# A nonlocal exchange kernel read from the screening cloud of a proton

**Conventions.** Hartree atomic units are used, with lengths in bohr. The reference system is the spin-unpolarised electron gas at zero temperature, of density $n_0=k_F^3/3\pi^2$. A tilde marks the transform $\tilde K(q)=\int K(R)\,e^{-i\mathbf q\cdot\mathbf R}\,d^3R$. The static kernel $f_{xc}$ is the second functional derivative of $E_{xc}$ at $n_0$, and $f_{xc}(q)=-4\pi G(q)/q^2$ defines the local-field factor $G$. The functional is

$$E_{xc}=\int e_{xc}(n)\,d^3r-\frac14\iint K(|\mathbf r-\mathbf r'|;\bar n)\,[n(\mathbf r)-n(\mathbf r')]^2\,d^3r\,d^3r'. \tag{1}$$

Here $e_{xc}$ is the energy per volume in the local density approximation (LDA), $\bar n$ is the mean of the two densities, and $K$ is integrable with a finite second moment.

**On the factor −1/4.** Put $n=n_0+a\cos\mathbf q\cdot\mathbf r$. The squared bracket is of order $a^2$, so at this order $\bar n$ can be replaced by $n_0$. At fixed $\mathbf R=\mathbf r-\mathbf r'$ the squared bracket averages to $a^2(1-\cos\mathbf q\cdot\mathbf R)$. The nonlocal term therefore adds $\tfrac14a^2[\tilde K(q)-\tilde K(0)]$ per volume, and the local term adds $\tfrac14a^2e_{xc}''(n_0)$. By definition their sum is $\tfrac14a^2f_{xc}(q)$. With the compressibility sum rule $f_{xc}(0)=e_{xc}''$, the functional reproduces the linear response of the gas when

$$\tilde K(q)-\tilde K(0)=f_{xc}(q)-f_{xc}(0). \tag{2}$$

A constant added to $\tilde K$ is a delta function in $K$, which drops out of (1) because the bracket vanishes at $\mathbf r=\mathbf r'$.

**On the coefficient 10/81.** Local exchange, $e_x=-3k_Fn/4\pi$ with $k_F=(3\pi^2n)^{1/3}$, gives $e_x''=-\pi/k_F^2$. The gradient coefficient $\mu$ is defined by the energy density $e_x(1+\mu s^2)$, with $s=|\nabla n|/2k_Fn$. For the cosine wave $|\nabla n|^2$ averages to $a^2q^2/2$, so

$$f_x(q)=-\frac{\pi}{k_F^2}-\frac{9\pi\mu}{8k_F^4}\,q^2+\dots \tag{3}$$

The known small-$q$ exchange kernel of the gas, taken here as a premise, has the second term $-5\pi q^2/36k_F^4$. Comparison gives $\mu=10/81$.

**The model.** A proton in an aluminium wiring line is represented by a point charge $Z=1$ in the gas, with a rigid neutralising background. The displaced density $\delta n$ is taken to first order in $Z$. No measured property of aluminium enters, and the results belong to the model. The local part of (1) is assumed to be LDA exchange, and the nonlocal part is assumed to have the form

$$K(R)=K_0\frac{e^{-R/\ell}}{4\pi\ell^2R},\qquad \tilde K(q)=\frac{K_0}{1+q^2\ell^2}.$$

Equations (2) and (3) give $K_0\ell^2=9\pi\mu/8k_F^4$, where $\mu$ is now a free parameter. With $x=q/2k_F$ and $b=(2k_F\ell)^2$,

$$G=x^2(1+h),\qquad h=\frac{9\mu x^2}{2(1+bx^2)}. \tag{4}$$

The unknowns are $k_F$, $\mu$ and $\ell$.

**The data.** The following values are made for the exercise and rounded as the output of a response calculation would be. They describe the limiting tail $\delta n\to-A\cos(2\pi r/\Lambda)/r^3$ and one Fourier component, $N=\delta\tilde n(q_1)$ at $q_1=1.00$ bohr⁻¹. Their errors are taken as independent.

| Datum | Value | Standard error |
|---|---|---|
| Period $\Lambda$ (bohr) | 3.390 | 0.002 |
| Amplitude $A$ | 0.0310 | 0.0002 |
| Component $N$ | 0.6197 | 0.0003 |

**From kernel to cloud.** With $v=4\pi/q^2$, an electron feels the potential $-Zv+(v+f_{xc})\,\delta\tilde n$. The density responds to it through the Lindhard function $\chi_0=-(k_F/\pi^2)F$, where

$$F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad 0<F\le1.$$

Solving for the density gives

$$\frac{Z}{\delta\tilde n(q)}=1-G+\frac{\pi k_Fx^2}{F(x)}. \tag{5}$$

The right side is required to be positive at all $q$, which is checked below for the inferred parameters.

**Why the screening factor is squared in the tail.** At $x=1$ the right side of (5) equals $2\pi k_FD$, with

$$D=1+\frac{1-G(2k_F)}{2\pi k_F}.$$

Differentiating (5) there gives $\partial\,\delta\tilde n/\partial F=Z/\pi k_FD^2$. The leading nonanalytic term of $F$ is $\tfrac12(x-1)\ln|x-1|$. With $u=q-2k_F$, the density therefore contains the term $Zu\ln|u|/4\pi k_F^2D^2$.

This term is inserted in $\delta n(r)=(2\pi^2r)^{-1}\int_0^\infty q\,\delta\tilde n\,\sin qr\,dq$. Two partial integrations turn $u\ln|u|$ into $-1/r^2u$, and the principal value of $\int\sin(qr)\,du/u$ tends to $\pi\cos2k_Fr$ at large $r$. Hence

$$\delta n(r)\to-\frac{Z}{4\pi^2k_FD^2}\,\frac{\cos2k_Fr}{r^3}. \tag{6}$$

The LDA alone has $h=0$, so that $G(2k_F)=1$ and $D=1$.

**The inversion.** The period gives $k_F=\pi/\Lambda=0.9267$ bohr⁻¹, which places $q_1$ at $x_1=0.5395$. Index 2 denotes the point $x_2=1$. The amplitude gives $D=(4\pi^2k_FA)^{-1/2}=0.9390$, so the tail is 1.13 times that of the LDA. With $T=\pi k_Fx_1^2/F(x_1)$,

$$G_1=1+T-\frac1N=0.3317,\qquad G_2=1-2\pi k_F(D-1)=1.355.$$

The nonlocal parts $h_i=G_i/x_i^2-1$ are $h_1=0.1394$ and $h_2=0.355$. By (4), $y=x^2/h=2(1+bx^2)/9\mu$ is a straight line in $x^2$, and the two points fix it:

$$\mu=\frac{2(1-x_1^2)}{9(y_1-x_1^2y_2)}=0.1242,\qquad b=\frac{y_2-y_1}{y_1-x_1^2y_2}=0.574. \tag{7}$$

The range is $\ell=\sqrt b/2k_F=0.409$ bohr.

Since $F\le1$ and $h<9\mu/2b$, the right side of (5) is at least $1+x^2(\pi k_F-1-9\mu/2b)$. The bracket equals 0.94, so the positivity requirement is met.

**How errors reach the two points.** Errors are carried to first order. A change of period gives $\eta=dk_F/k_F=-d\Lambda/\Lambda$. This alters $T$ and $D$, and it moves the first point by $dx_1=-x_1\eta$. Let $\epsilon_i$ be the change of $G$ at fixed $x_i$ that $\mu$ and $b$ have to supply, so that $\epsilon_1=dG_1-G'(x_1)\,dx_1$ and $\epsilon_2=dG_2$. With primes denoting derivatives in $x$,

$$\epsilon_1=\frac{dN}{N^2}+\left[T\left(\frac{x_1F'(x_1)}{F(x_1)}-1\right)+x_1G'(x_1)\right]\eta,$$

$$\epsilon_2=\pi k_FD\,\frac{dA}{A}+\pi k_F(2-D)\,\eta.$$

**How they reach the parameters.** Because $y=x^4/(G-x^2)$, the points of the straight line shift by $dy_i=-\epsilon_i/h_i^2$. Differentiating (7) at fixed $x_1$ gives

$$d\mu=\frac{9\mu^2}{2(1-x_1^2)}\left[\frac{\epsilon_1}{h_1^2}-x_1^2\frac{\epsilon_2}{h_2^2}\right], \tag{8}$$

$$db=\frac{9\mu}{2(1-x_1^2)}\left[(1+b)\frac{\epsilon_1}{h_1^2}-(1+bx_1^2)\frac{\epsilon_2}{h_2^2}\right],$$

and the range follows from $d\ell/\ell=db/2b-\eta$. Raising each datum in turn by its standard error produces these shifts:

| Datum raised | $d\mu$ | $d\ell$ (bohr) |
|---|---|---|
| $\Lambda$ | 0.0017 | 0.011 |
| $A$ | -0.0040 | -0.046 |
| $N$ | 0.0039 | 0.018 |

Independent errors add in quadrature, so

$$\mu=0.124\pm0.006,\qquad \ell=(0.41\pm0.05)\ \text{bohr}.$$

The inferred $\mu$ lies within one standard error of $10/81$. The amplitude makes the largest contribution to the error of $\ell$. Each datum moves both parameters in the same direction. Summing the products of the two columns and dividing by the two standard errors gives their correlation coefficient, 0.92.

**Why a smaller wave number amplifies the error.** As $x_1\to0$, equation (5) gives $N\to1$, and $h_1$ approaches $9\mu x_1^2/2$. Equation (8) then gives $\partial\mu/\partial N\simeq2/9x_1^4$. Although $\mu$ is defined at small $q$, a fixed error in $N$ thus produces an error in $\mu$ that diverges in this limit. At the given $q_1$, the relative error of $\mu$ caused by $N$ is 65 times the relative error of $N$.

**What the Friedel tail fixes by itself.** The period and amplitude determine $k_F$ and $h_2=9\mu/2(1+b)$, hence the combination $\mu/(1+b)$. Reading the tail with the gradient form (3), which sets $b=0$, returns the apparent coefficient $2h_2/9=0.079\pm0.004$. This lies 11 of its standard errors below $10/81$, although the full data agree with that value. The component $N$ supplies the second condition, which separates the gradient coefficient from the range of the kernel.

The reduced wave number $x$ is varied in the figure, which shows the apparent coefficient $2h/9x^2=\mu/(1+bx^2)$ for the given $N$ and for $N$ shifted by one standard error either way, with $\Lambda=3.390$ bohr and $A=0.0310$ held fixed. All three curves pass through the value 0.079 that the tail fixes at $x=1$. The point at $x_1=0.5395$ selects one of them and hence the intercept $\mu$ at $x=0$, which the two shifts move to either side of $10/81$.

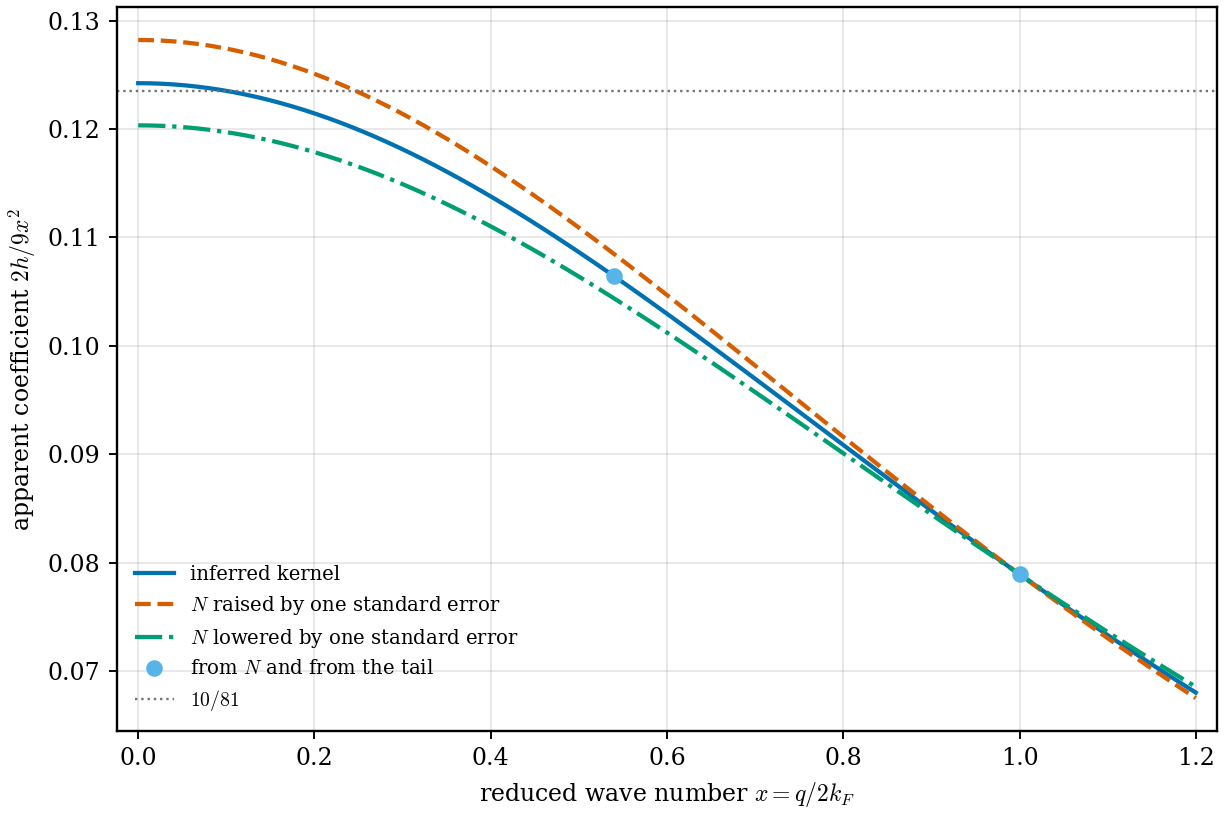

